Dear colleague,

Whether silver can plate from your buffered HF onto a wafer follows from one number, a threshold activity set by the potential of the silicon. Here it is as a problem, with the solution worked out.

**The problem**

A silicon wafer with exposed area $A=$ 700 cm² sits in $V=$ 1 L of buffered HF at $T=$ 298 K. The bath initially carries a silver mass fraction $w_0=$ 1.0 × 10⁻¹¹ as free Ag⁺ ions, of charge number $z=1$ and mass $m=$ 107.87 amu. The wafer floats at its mixed potential, where the currents of silicon oxidation and of the bath's reduction reactions cancel. Take its reading to be −0.50 V against your reference electrode.

Four parameters are assumed, so the numerical results belong to this model bath:

- the standard potential of Ag⁺/Ag, $E^0=$ 0.80 V against the standard hydrogen electrode (SHE);
- the potential of your reference electrode, 0.20 V against SHE;
- the activity coefficient of Ag⁺, $\gamma=$ 0.7, independent of the silver concentration;
- the bath density, $\rho=$ 1.1 g/cm³.

(a) Find the Ag⁺ activity above which silver can plate, and the corresponding concentration and mass fraction.

(b) Decide whether this bath can plate silver.

(c) Find the wafer potential that would prevent plating. Would a hundredfold cleaner bath prevent it instead?

(d) Find the equilibrium number of deposited atoms per unit area if the bath is not replenished.

**Premises and conventions**

Temperature and pressure are constant, and the bath is well mixed. The activity at concentration $c$ is $a=\gamma c/c^\circ$, with $c^\circ=$ 1 mol/L. The deposit is pure bulk metal of unit activity, with no surface or strain contribution to its chemical potential. Silicon and deposit share a single Fermi level, and the trace silver reaction does not shift the mixed potential $E_{\rm Si}$. Potentials are reduction potentials, and the reading contains no junction or ohmic drop.

**The threshold**

Consider the reaction

$$\mathrm{M}^{z+}+z\,e^-\longrightarrow \mathrm{M}.$$

With $R$ the gas constant, $F$ the Faraday constant and $\phi$ the inner potential of the solution, the molar electrochemical potential of the ion is

$$\tilde\mu_{\rm ion}=\mu^\circ_{\rm ion}+RT\ln a+zF\phi .$$

In the SHE, the equilibrium $\mathrm{H}^++e^-\rightleftharpoons\tfrac12\mathrm{H}_2$ fixes the electron's electrochemical potential at $\tfrac12\mu^\circ_{\mathrm{H}_2}-\mu^\circ_{\mathrm{H}^+}-F\phi$. In silicon at potential $E_{\rm Si}$ against SHE it is therefore

$$\tilde\mu_e=\tfrac12\mu^\circ_{\mathrm{H}_2}-\mu^\circ_{\mathrm{H}^+}-F\phi-FE_{\rm Si}.$$

The Gibbs energy per mole deposited is $\Delta G=\mu^\circ_{\rm M}-\tilde\mu_{\rm ion}-z\tilde\mu_e$, in which $\phi$ cancels. The standard terms define the standard potential,

$$zFE^0=\mu^\circ_{\rm ion}-\mu^\circ_{\rm M}+z\left(\tfrac12\mu^\circ_{\mathrm{H}_2}-\mu^\circ_{\mathrm{H}^+}\right),$$

which leaves

$$\Delta G=zF(E_{\rm Si}-E^0)-RT\ln a. \tag{1}$$

By the second law, net deposition requires $\Delta G<0$, that is,

$$a>a_{\min}=\exp\!\left[\frac{zF(E_{\rm Si}-E^0)}{RT}\right]. \tag{2}$$

A common shift of both potentials leaves (2) unchanged, so you may use any reference scale, provided both are on it.

**(a) Numbers for the threshold**

On the SHE scale, $E_{\rm Si}=$ −0.50 V + 0.20 V = -0.30 V, so $E_{\rm Si}-E^0=$ -1.10 V. With $RT/zF=$ 25.68 mV, the exponent is -42.84 and

$a_{\min}=$ 2.5 × 10⁻¹⁹.

The concentration is $c_{\min}=a_{\min}c^\circ/\gamma=$ 3.6 × 10⁻¹⁹ mol/L. With Avogadro's constant $N_A$, the molar mass is $M=N_Am=$ 107.87 g/mol, and the mass fraction is $w_{\min}=Mc_{\min}/\rho=$ 3.5 × 10⁻²⁰.

Had you inserted the reading without converting it to the SHE scale, the threshold would have come out too low by a factor of 2400.

**(b) The bath as given**

The initial concentration is $c_0=\rho w_0/M=$ 1.02 × 10⁻¹⁰ mol/L, and the activity is $a_0=$ 7.14 × 10⁻¹¹. This exceeds the threshold by a factor of 2.9 × 10⁸. Combining (1) and (2),

$$\Delta G=-RT\ln\frac{a}{a_{\min}}, \tag{3}$$

which at $a=a_0$ is −48.2 kJ/mol. Plating is thermodynamically allowed.

**(c) Preventing it**

Setting (1) to zero at $a=a_0$ gives the Nernst potential

$$E_{\rm eq}=E^0+\frac{RT}{zF}\ln a_0 ,$$

here 0.200 V against SHE. To prevent plating you would have to hold the wafer at or above this value, a rise of 0.500 V from its mixed potential.

Each tenfold dilution of the silver lowers $E_{\rm eq}$ by $(RT/zF)\ln 10=$ 59.1 mV. In a hundredfold cleaner bath, $E_{\rm eq}$ still lies 0.382 V above $E_{\rm Si}$, so plating remains allowed.

The plot below shows $E_{\rm eq}$ against the silver mass fraction $w$ at $T=$ 298 K and $\gamma=$ 0.7, with the wafer fixed at $E_{\rm Si}=$ -0.30 V. Plating is allowed wherever $E_{\rm eq}$ lies above $E_{\rm Si}$, that is, to the right of their crossing at $w_{\min}=$ 3.5 × 10⁻²⁰. Your bath and the hundredfold cleaner one, marked by the vertical lines, both lie far on that side.

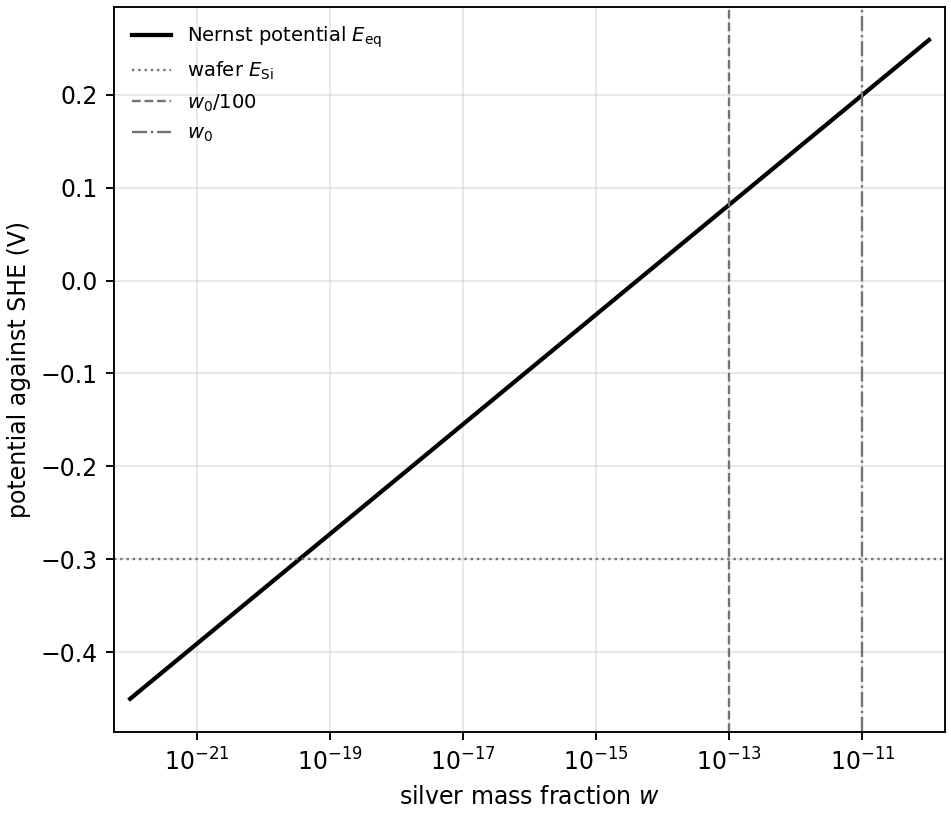

**(d) The equilibrium deposit**

Deposition depletes the bath. By (3), it lowers the Gibbs energy while $c>c_{\min}$ and raises it once $c<c_{\min}$, so the minimum lies at $c=c_{\min}$. For an initially silver-free wafer, conservation of silver gives the number of atoms per unit area,

$$N_s=\frac{N_AV\,(c_0-c_{\min})}{A},$$

which is 8.8 × 10¹⁰ cm⁻². This is the upper bound on the deposit for any immersion time. The fraction of the silver left in solution at equilibrium is $c_{\min}/c_0=$ 3.5 × 10⁻⁹.

Because $c_0\gg c_{\min}$, the bound is very nearly proportional to the silver content of the bath. The hundredfold cleaner bath, although still above threshold, lowers it to 8.8 × 10⁸ cm⁻².